# Dwell time, phase time and self-interference delay in a model Al–Al₂O₃–Al junction

## Problem

An unbiased Al–Al₂O₃–Al tunnel junction is modelled in one dimension. An electron moves along the normal to the layers in a real, static potential $V(x)$, which vanishes in the two electrodes and equals $V_0=E_F+\Phi$ in the oxide, $0<x<d$. The assumed parameters of the model are a Fermi energy $E_F$ = 12 eV, a barrier height $\Phi$ = 2 eV above the Fermi level, and the free-electron mass $m$ in all three layers. All numerical results belong to this model. Use $\hbar$ = 0.6582 eV fs and $\hbar^2/2m$ = 0.03810 eV nm².

For an electron incident from the left with energy $E=\hbar^2k^2/2m$, the stationary state is

$$\psi=e^{ikx}+R\,e^{-ikx}\quad(x\le0),\qquad \psi=T\,e^{ik(x-d)}\quad(x\ge d),$$

with time factor $e^{-iEt/\hbar}$. The phases of the amplitudes $T=|T|e^{i\varphi_T}$ and $R=|R|e^{i\varphi_R}$ are thus referred to the barrier edges. The incident wave has unit amplitude, so its current $j=\hbar k/m$ has the unit of a velocity. The dwell time and the two phase times are defined by

$$\tau_d=\frac1j\int_0^d|\psi|^2dx,\qquad \tau_T=\hbar\frac{d\varphi_T}{dE},\qquad \tau_R=\hbar\frac{d\varphi_R}{dE}.$$

For a wave packet whose incident phase is stationary in $E$ at $x=0$ at time zero, $\tau_T$ is the time at which the transmitted phase is stationary at $x=d$, and $\tau_R$ the time at which the reflected phase is stationary at $x=0$.

**(a)** Relate $\tau_d$ to $\tau_T$ and $\tau_R$ for any real, bounded, energy-independent potential confined to $0<x<d$.

**(b)** Show that a symmetric barrier has a single phase time $\tau_\varphi=\tau_d+\tau_i$, and interpret $\tau_i$.

**(c)** Find $\tau_d$, $\tau_i$ and $\tau_\varphi$ separately for the rectangular barrier with $0<E<V_0$.

**(d)** Evaluate them for three cases: (1) $E=E_F$, $d$ = 1 nm; (2) $E=E_F$, $d$ = 2 nm; (3) $E$ = 1 eV, $d$ = 1 nm.

**(e)** Find their limits for a thick barrier.

## Solution

### (a) The general relation

Let a prime denote $\partial/\partial x$ and a dot $\partial/\partial k=(\hbar^2k/m)\,\partial/\partial E$. The stationary Schrödinger equation and its derivative with respect to $k$ are

$$\psi''=\left(\frac{2mV}{\hbar^2}-k^2\right)\psi,\qquad \dot\psi''=\left(\frac{2mV}{\hbar^2}-k^2\right)\dot\psi-2k\psi .$$

Define $W=\dot\psi\,\psi^{*\prime}-\psi^*\dot\psi'$. Since $V$ is real, $\psi^*$ obeys the first equation too, and the potential cancels from $W'=\dot\psi\,\psi^{*\prime\prime}-\psi^*\dot\psi''=2k|\psi|^2$. Hence

$$\int_0^d|\psi|^2dx=\frac{W(d)-W(0)}{2k}.\tag{1}$$

Both $\psi$ and $\psi'$ are continuous, so their edge values follow from the outer waves. At $x=d$ they are $T$ and $ikT$; at $x=0$ they are $1+R$ and $ik(1-R)$. These give

$$W(d)=-2ik\,T^*\dot T-i|T|^2,$$

$$W(0)=2ik\,R^*\dot R-i\left(1-|R|^2\right)-2\,\mathrm{Im}\,R .$$

Current conservation, $|T|^2+|R|^2=1$, cancels the second terms in the difference. Its derivative shows that $T^*\dot T+R^*\dot R$ has no real part, so this sum equals $i\left(|T|^2\dot\varphi_T+|R|^2\dot\varphi_R\right)$. Equation (1) becomes

$$\int_0^d|\psi|^2dx=|T|^2\dot\varphi_T+|R|^2\dot\varphi_R+\frac{\mathrm{Im}\,R}{k}.$$

Dividing by $j$ and using $\dot\varphi/j=\hbar\,d\varphi/dE$ gives

$$\boxed{\tau_d=|T|^2\tau_T+|R|^2\tau_R+\frac{m}{\hbar k^2}\,\mathrm{Im}\,R}\tag{2}$$

### (b) Symmetric barrier

If $V(d-x)=V(x)$, then $\chi(x)=\psi(d-x)$ is a solution at the same energy, and the Wronskian $\psi^*\chi'-\psi^{*\prime}\chi$ is independent of $x$. It equals $-2ikR^*T$ at $x=0$ and $2ikT^*R$ at $x=d$. Therefore $\mathrm{Re}(R^*T)=0$, and the two phases differ by $\pm\pi/2$ modulo $2\pi$. On any energy interval where $R\ne0$ this difference is constant, so $\tau_T=\tau_R\equiv\tau_\varphi$. With $m/\hbar k^2=\hbar/2E$, equation (2) reduces to

$$\boxed{\tau_\varphi=\tau_d+\tau_i,\qquad \tau_i=-\frac{\hbar}{2E}\,\mathrm{Im}\,R}\tag{3}$$

To interpret $\tau_i$, integrate the density over a length $L$ in front of the barrier:

$$\int_{-L}^0|\psi|^2dx=\left(1+|R|^2\right)L-\frac{\mathrm{Im}\,R}{k}+\frac{\mathrm{Im}\left(Re^{2ikL}\right)}{k}.$$

The first term is the contribution of the incident and reflected waves taken separately. The last term averages to zero over one period in $L$. The remainder, $-\mathrm{Im}\,R/k=j\tau_i$, is the excess probability stored in the interference fringes of the incident wave with its own reflection. Thus $\tau_i$ is a self-interference delay that arises in front of the oxide.

### (c) Rectangular barrier

Write $U=V_0-E$, $\kappa=\sqrt{2mU}/\hbar$, $S=\sinh\kappa d$, $C=\cosh\kappa d$, and

$$\sigma=\frac{\kappa^2+k^2}{2k\kappa}=\frac{V_0}{2\sqrt{EU}},\qquad \delta=\frac{\kappa^2-k^2}{2k\kappa},\qquad \sigma^2-\delta^2=1 .$$

The solution in the oxide that matches the transmitted wave is

$$\psi=T\left[\cosh\kappa(d-x)-\frac{ik}{\kappa}\sinh\kappa(d-x)\right].\tag{4}$$

Matching at $x=0$ requires $1+R=T(C-ikS/\kappa)$ and $1-R=T(C+i\kappa S/k)$. Their sum and difference give

$$T=\frac1{C+i\delta S},\qquad R=-i\sigma S\,T,\qquad |T|^2=\frac1{1+\sigma^2S^2}.$$

Introduce the pure numbers $X=|T|^2\sigma SC$ and $Y=|T|^2\delta\,\kappa d$.

**Dwell time.** Integrating the squared modulus of (4) gives

$$\int_0^d|\psi|^2dx=|T|^2\left[\left(1+\frac{k^2}{\kappa^2}\right)\frac{SC}{2\kappa}+\left(1-\frac{k^2}{\kappa^2}\right)\frac d2\right]=\frac{k}{\kappa^2}(X+Y),$$

and division by $j$ yields

$$\tau_d=\frac{\hbar}{2U}(X+Y).\tag{5}$$

**Self-interference delay.** Since $\mathrm{Re}\,T=C|T|^2$, we have $\mathrm{Im}\,R=-X$, so

$$\tau_i=\frac{\hbar}{2E}X.\tag{6}$$

**Phase time.** The transmission phase is $\varphi_T=-\arctan(\delta\tanh\kappa d)$. With $d\kappa/dE=-\kappa/2U$ and $d\delta/dE=-\tfrac12\sigma(1/U+1/E)$, differentiation gives

$$\tau_\varphi=\frac\hbar2\left[\left(\frac1U+\frac1E\right)X+\frac YU\right].\tag{7}$$

This is the sum of (5) and (6), as (3) requires.

### (d) Numerical values

In case 1, $U=\Phi$ = 2 eV and $V_0$ = 14 eV. The steps are:

- Wave numbers: $k$ = 17.75 nm⁻¹ and $\kappa$ = 7.245 nm⁻¹, so $\kappa d$ = 7.245.
- Incident current: $j$ = 2.05 nm/fs.
- Barrier factors: $\sigma$ = 1.429, $\delta$ = −1.021 and $|T|^2$ = 9.98 × 10⁻⁷.
- Auxiliary numbers: $X$ = 0.6999 and $Y$ = −7.38 × 10⁻⁶.

Equations (5) and (6) then give

$\tau_d$ = 0.1646 fs × 0.6998 = **0.1152 fs**,

$\tau_i$ = 0.02743 fs × 0.6999 = **0.0192 fs**,

and equation (7) gives $\tau_\varphi$ = **0.1344 fs**.

The table collects all three cases, together with the time $d/j$ of free flight over the same distance.

| Quantity | Case 1 | Case 2 | Case 3 |
|---|---|---|---|
| $E$ (eV) | 12 | 12 | 1 |
| $d$ (nm) | 1 | 2 | 1 |
| $\kappa d$ | 7.25 | 14.5 | 18.5 |
| $\lvert T\rvert^2$ | 9.98 × 10⁻⁷ | 5.08 × 10⁻¹³ | 9.58 × 10⁻¹⁷ |
| $\tau_d$ (fs) | 0.1152 | 0.1152 | 0.0130 |
| $\tau_i$ (fs) | 0.0192 | 0.0192 | 0.1695 |
| $\tau_\varphi$ (fs) | 0.1344 | 0.1344 | 0.1826 |
| $d/j$ (fs) | 0.487 | 0.973 | 1.69 |

Doubling the thickness from case 1 to case 2 doubles the free-flight time, but changes the phase time by a fraction 9.0 × 10⁻⁶ of its value.

### (e) Thick barrier

As $\kappa d\to\infty$ at fixed $E$ and $V_0$, $X\to1/\sigma$ and $Y\to0$. Equations (5) to (7) become

$$\boxed{\tau_d\to\frac{\hbar}{V_0}\sqrt{\frac EU},\qquad \tau_i\to\frac{\hbar}{V_0}\sqrt{\frac UE},\qquad \tau_\varphi\to\frac{\hbar}{\sqrt{EU}}}$$

At the Fermi level these limits are 0.1152 fs, 0.0192 fs and 0.1344 fs.

The limits are independent of $d$ because the stored probability saturates. At fixed $x$, equation (4) gives $|\psi|^2\to(4E/V_0)e^{-2\kappa x}$. The density is concentrated at the entrance face, with a decay length $1/2\kappa$ = 0.0690 nm at the Fermi level, and its integral tends to $2E/\kappa V_0$.

In the same limit the self-interference delay makes up the fraction $\tau_i/\tau_\varphi=U/V_0$ of the phase time, so it exceeds the dwell time when $E<V_0/2$. This fraction is 14.3 % at the Fermi level, where the dwell time is the larger part, and 92.9 % at $E$ = 1 eV, where the self-interference delay is the larger part.

The division of the phase time into $\tau_d$ and $\tau_i$ is plotted against energy from equations (5) to (7), for $d$ = 1 nm and $V_0$ = 14 eV. The self-interference delay falls and the dwell time rises with $E$, and the two cross at $E=V_0/2$ = 7.0 eV. Their sum $\tau_\varphi$ is smallest near this crossing, and is mostly self-interference delay at low energy and mostly dwell time at the Fermi level.

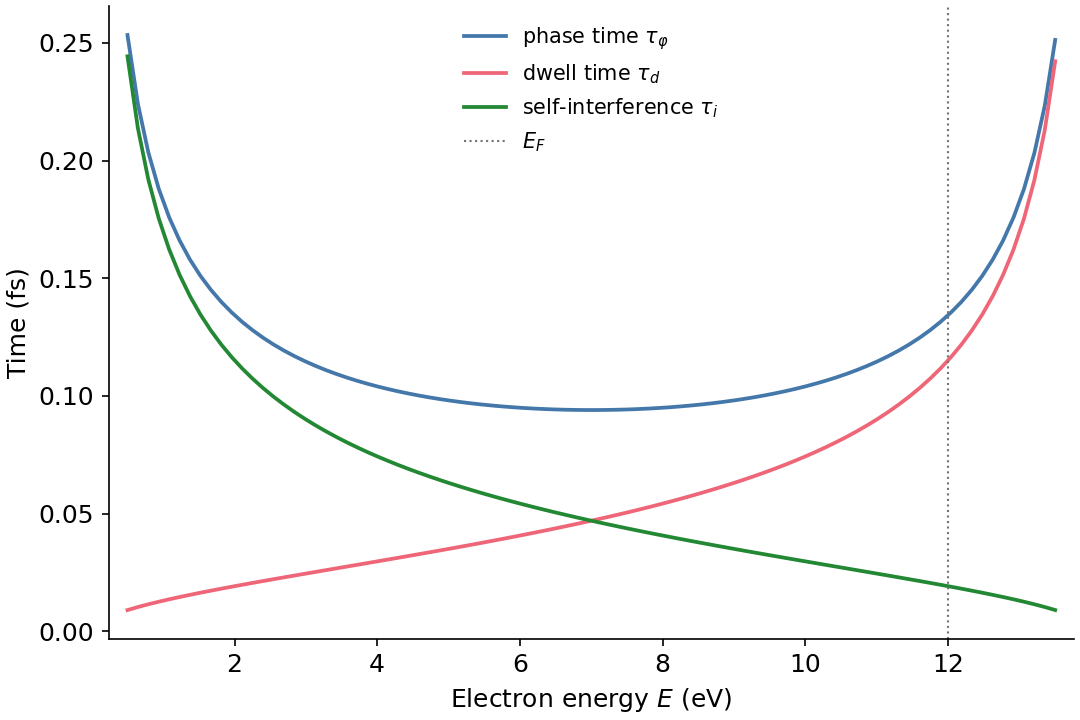

